# Activation time of Mg-doped GaN limited by hydrogen recombination at the surface

## Film, conventions and result

I take a uniform GaN:Mg film of thickness $L$ at a fixed temperature $T$. One face carries Ni and is the exit for hydrogen; the other face is sealed. My symbols are

- $N_A$: density of Mg acceptors,
- $c$: density of Mg acceptors that bind one hydrogen atom each,
- $h$: density of free hydrogen atoms in the film, whatever their charge,
- $u=c/N_A$: passivated fraction, so that $1-u$ is the active fraction.

"Active" means free of bound hydrogen, whether or not the acceptor is ionised.

Bound and free hydrogen are in equilibrium,

$$h\,(N_A-c)=K_d\,c ,\qquad h=K_d\,\frac{u}{1-u},$$

with a constant $K_d$ that has the unit of a density. At the Ni face two atoms combine and leave as H$_2$. I count the loss in atoms: $k_s h^2$ atoms leave per area and time, so $k_s h^2/2$ molecules do. No hydrogen returns from the gas.

With the two dimensionless quantities

$$\tau=\frac{k_sK_d^2\,t}{L N_A},\qquad \kappa=\frac{K_d}{N_A},$$

the result is

$$\boxed{\;F(u)\equiv\frac1u-u+2\ln u=\tau\;}\qquad\text{for}\quad \kappa\ll(1-u)^2 ,$$

for a film that starts near $u=1$. Early in the process it reduces to

$$1-u\simeq(3\tau)^{1/3}\qquad\text{for}\quad \sqrt{\kappa}\ll 1-u\ll1 .$$

## Route 1: hydrogen balance as a differential equation

**Balance.** The film holds $L(h+c)$ hydrogen atoms per area, and the surface removes $k_sh^2$ of them per time:

$$L\,\frac{d(h+c)}{dt}=-k_sh^2 .$$

I keep the free hydrogen for now. Differentiating the equilibrium relation gives

$$\frac{dh}{dc}=\frac{K_dN_A}{(N_A-c)^2}=\frac{\kappa}{(1-u)^2}.$$

With $c=N_Au$ the balance becomes

$$LN_A\left[1+\frac{\kappa}{(1-u)^2}\right]\frac{du}{dt}=-k_sK_d^2\,\frac{u^2}{(1-u)^2}.$$

**Separation.** I multiply by $(1-u)^2/u^2$ and change from $t$ to $\tau$:

$$\frac{(1-u)^2+\kappa}{u^2}\,du=-d\tau .$$

The first part of the integrand is $1/u^2-2/u+1$, with the antiderivative $-1/u-2\ln u+u=-F(u)$. Integration from the start $u_0$ at $\tau=0$ down to $u$ gives

$$\tau=F(u)-F(u_0)+\kappa\left(\frac1u-\frac1{u_0}\right).$$

This holds for any $\kappa$ within the premises so far.

**When the two extra terms drop out.** Since $F(1)=0$, I can write $F$ as an integral and substitute $s=1/(1+z)$:

$$F(u)=\int_u^1\frac{(1-s)^2}{s^2}\,ds=\int_0^{(1-u)/u}\frac{z^2}{(1+z)^2}\,dz .$$

In the last integral $1+z\le1/u$, hence

$$F(u)\ge u^2\cdot\frac{1}{3}\left(\frac{1-u}{u}\right)^3=\frac{(1-u)^3}{3u}.$$

The free-hydrogen term is at most $\kappa(1-u)/u$. Its ratio to $F(u)$ therefore obeys

$$\frac{\kappa(1/u-1/u_0)}{F(u)}\le\frac{3\kappa}{(1-u)^2}.$$

So the condition is $\kappa\ll(1-u)^2$. The weaker condition $h\ll c$, which reads $\kappa\ll1-u$, does not suffice: near $u=1$ the free density changes faster with $u$ than its own size suggests, as $dh/dc$ shows.

For the start term I use $1/s^2\le1/u_0^2$ on the interval from $u_0$ to 1, which gives $F(u_0)\le(1-u_0)^3/(3u_0^2)$. Because $u\le u_0$,

$$\frac{F(u_0)}{F(u)}\le\frac1{u_0}\left(\frac{1-u_0}{1-u}\right)^3 .$$

This ratio is small once the active fraction is well above its starting value. With both terms dropped, $F(u)=\tau$ remains.

**Early law.** With $a=1-u$,

$$F=\int_0^a\frac{x^2}{(1-x)^2}\,dx=\frac{a^3}{3}+\frac{a^4}{2}+\dots$$

The first term gives $a=(3\tau)^{1/3}$. To get the next order I set $\sigma=(3\tau)^{1/3}$ and $a=\sigma+b\sigma^2$. The terms in $\sigma^4$ cancel for $b+\tfrac{1}{2}=0$, so

$$1-u=\sigma-\frac{\sigma^2}{2}+O(\sigma^3).$$

All terms of the integrand's expansion are positive, so $F>a^3/3$, and the leading law overestimates the active fraction given by $F(u)=\tau$.

## Route 2: counting states and adding waiting times

Here I use neither the mass-action law nor a differential equation. I count arrangements of hydrogen atoms and add the mean waiting times between the departures of single molecules.

**Arrangements.** I take a patch of area $A$ and volume $V=AL$. It has $M=N_AV$ Mg sites and $G=gV$ interstitial sites, each with room for one hydrogen atom. Moving an atom from a Mg site to an interstitial site costs the free energy $E$. Let $n$ atoms be present in total, with $n<M$, and let $m$ of them be free. The statistical weight is

$$W_m=\binom{M}{n-m}\binom{G}{m}q^m,\qquad q=e^{-E/k_BT}.$$

One more free atom changes the weight by

$$\frac{W_{m+1}}{W_m}=q\,\frac{(n-m)(G-m)}{(m+1)(M-n+m+1)} .$$

A molecule needs a pair of free atoms, so I need the mean of $m(m-1)$. I apply the ratio twice, clear the denominators and sum over $m$. The terms at the ends of the sum vanish, and the equilibrium averages satisfy

$$\big\langle m(m-1)(M-n+m)(M-n+m-1)\big\rangle=q^2\big\langle(n-m)(n-m-1)(G-m)(G-m-1)\big\rangle .$$

Now let $n$, $M-n$ and $G$ all be large compared with 1 and with the values of $m$ that carry weight. Then

$$\langle m(m-1)\rangle\simeq\left(\frac{qG\,n}{M-n}\right)^2=\left(K_dV\,\frac{n}{M-n}\right)^2,\qquad K_d=g\,e^{-E/k_BT}.$$

The counting thus supplies the dissociation constant as well.

**Rate of departures.** Every pair of free atoms has the same chance to meet at the surface. With the atom-counting convention for $k_s$, the number of molecules leaving the patch per time is half of $k_sA\,m(m-1)/V^2$. I let bound and free hydrogen re-equilibrate before each departure. The mean rate at given $n$ is then

$$r_n=\frac{k_sAK_d^2}{2}\left(\frac{n}{M-n}\right)^2 .$$

**Sum of waiting times.** Each departure lowers $n$ by two, and the mean wait for it is $1/r_n$. I set $P=M/2$ and $j=n/2$. The mean time from $j_0=u_0P$ to $j_1=uP$ is

$$\bar t=\frac{2}{k_sAK_d^2}\,S,\qquad S=\sum_{j=j_1+1}^{j_0}\left(\frac{P-j}{j}\right)^2 .$$

Expanding the square gives three sums, which are differences of the digamma function $\psi$ and its derivative $\psi'$:

$$S=P^2\big[\psi'(j_1+1)-\psi'(j_0+1)\big]-2P\big[\psi(j_0+1)-\psi(j_1+1)\big]+j_0-j_1 .$$

For large $j$, $\psi(j+1)=\ln j+O(1/j)$ and $\psi'(j+1)=1/j+O(1/j^2)$. With $u$ and $u_0$ fixed and $P$ large,

$$\frac SP\to\frac1u-\frac1{u_0}-2\ln\frac{u_0}{u}+u_0-u=F(u)-F(u_0).$$

The prefactor is $2P/(k_sAK_d^2)=M/(k_sAK_d^2)=LN_A/(k_sK_d^2)$. The area cancels, and

$$\bar t=\frac{LN_A}{k_sK_d^2}\,\big[F(u)-F(u_0)\big].$$

With a start near $u_0=1$, where $F(u_0)\to0$, this is again $F(u)=\tau$.

**The early law from the sum.** Close to full passivation I put $i=P-j$ with $i\ll P$. Each term of $S$ is then $i^2/P^2$ to leading order, and the sum up to $i=aP$ tends to $Pa^3/3$. The cube root therefore comes from waiting times that grow as the square of the number of active acceptors.

**Spread of the time.** The waits are independent and exponentially distributed, so their variances $1/r_n^2$ add. For large $P$ and $u_0\to1$ the relative variance is

$$\frac{\mathrm{Var}\,t}{\bar t^{\,2}}=\frac{1}{P\,F(u)^2}\int_u^1\left(\frac{1-s}{s}\right)^4ds .$$

It falls as $1/P$, so for a large patch the mean time is the activation time itself.

## What each route assumes

**Both routes** take a fixed temperature, constant $k_s$ and $K_d$, no return of hydrogen from the gas, no storage of hydrogen in the Ni, and Mg as the one trap for hydrogen.

**Route 1** further assumes

- mass action as a given law, obeyed at every instant;
- densities that vary continuously in time;
- a uniform $h$ across the film.

I can turn the last point into a condition. If $h$ is uniform to leading order, so is $c$, and every layer loses hydrogen at the same rate. At distance $z$ from the sealed face the flux is then $k_sh^2z/L$. With the diffusivity $D$ of free hydrogen, $-D\,dh/dz=k_sh^2z/L$, and integration over the film gives

$$\frac{h(0)-h(L)}{h}=\frac{k_shL}{2D}\ll1 .$$

Since $h$ falls as $u$ falls, the condition is most severe at the start.

**Route 2** further assumes

- independent sites, with one free energy $E$ for every atom at every composition;
- equal chances for all pairs of free atoms, which is its form of the uniform film;
- exchange between bound and free hydrogen that is complete before the next molecule leaves;
- few free atoms compared with bound atoms, active acceptors and interstitial sites.

The comparison with active acceptors reads $m/(M-n)\simeq\kappa u/(1-u)^2\ll1$. The condition $\kappa\ll(1-u)^2$ from Route 1 ensures it. Route 2 drops the free hydrogen at this point, whereas Route 1 carries it to the end and gives its share of the time.

## A model film at 800 K

I take $L$ = 500 nm and $N_A$ = 2 × 10¹⁹ cm$^{-3}$. The remaining parameters are assumed: $g$ = 4 × 10²² cm$^{-3}$, $E$ = 1.2 eV, $k_s$ = 2 × 10⁻²⁰ cm$^4$/s for the Ni-covered face, and $D$ = 10⁻⁵ cm$^2$/s. All times below belong to this model.

The dissociation constant is $K_d$ = 1.10 × 10¹⁵ cm$^{-3}$, so $\kappa$ = 5.51 × 10⁻⁵. The unit of time is $LN_A/(k_sK_d^2)$ = 4.11 × 10⁴ s.

I start with as many hydrogen atoms as Mg atoms, $h+c=N_A$. The equilibrium relation then requires $(1-u_0)^2=\kappa u_0$, with the solution

$$1-u_0=\frac{-\kappa+\sqrt{\kappa^2+4\kappa}}{2}.$$

This gives $1-u_0$ = 0.00740 and a free density of 1.48 × 10¹⁷ cm$^{-3}$. The relative drop of $h$ across the film is 0.00740 at the start, so the uniformity condition is met.

In the table, $t$ follows from $F(u)=\tau$. The column $t_\kappa$ keeps the free hydrogen and the start value $u_0$. The last column is the early law evaluated at $t$.

| $u$ | $1-u$ | $F(u)$ | $t$ (s) | $t_\kappa$ (s) | $(3\tau)^{1/3}$ |
|---|---|---|---|---|---|
| 0.9 | 0.100 | 3.90 × 10⁻⁴ | 16.0 | 16.3 | 0.105 |
| 0.5 | 0.500 | 0.114 | 4680 | 4680 | 0.699 |
| 0.1 | 0.900 | 5.29 | 2.18 × 10⁵ | 2.18 × 10⁵ | 2.51 |

In the first row the bound $3\kappa/(1-u)^2$ on the free-hydrogen share is 0.0165. The second-order form $\sigma-\sigma^2/2$ gives an active fraction of 0.0998 there. In the last row the early law exceeds 1, which no fraction can do; the full relation is needed.

The active fraction first rises close to the cube-root law, then bends below it and levels off towards 1, while the early law runs on past 1. Plotted is $1-u$ against time for the model film at 800 K, with $L$ = 500 nm, $N_A$ = 2 × 10¹⁹ cm$^{-3}$ and the other parameters as above. Both curves are for a start near $u=1$ and leave out the free-hydrogen term.

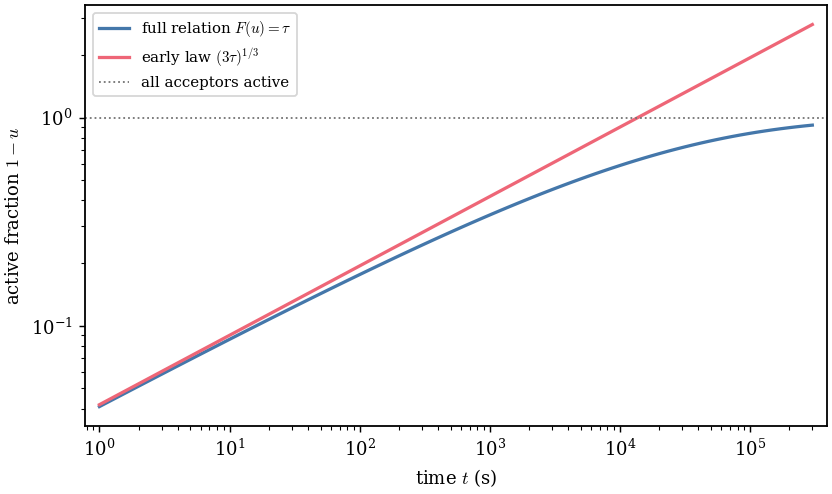

The step from the second row to the third takes 45.6 times as long as reaching the second row. The cause is the factor $u^2/(1-u)^2$ in the loss: as hydrogen leaves, fewer atoms are bound and more acceptors are active, and both lower the free density $h=K_d\,u/(1-u)$.

For a patch 1000 nm by 1000 nm, the variance formula gives a relative standard deviation of 0.00114 for the time in the last row.

Two scalings follow from $\tau$:

- **Surface.** At fixed $u$, an eightfold $k_s$ shortens the time eightfold. At fixed time in the early regime, it doubles the active fraction.
- **Temperature.** At fixed $u$, with $k_s$, $g$ and $E$ independent of temperature, $t\propto e^{2E/k_BT}$. The apparent activation energy is $2E$ = 2.40 eV, because two free atoms are needed for each molecule.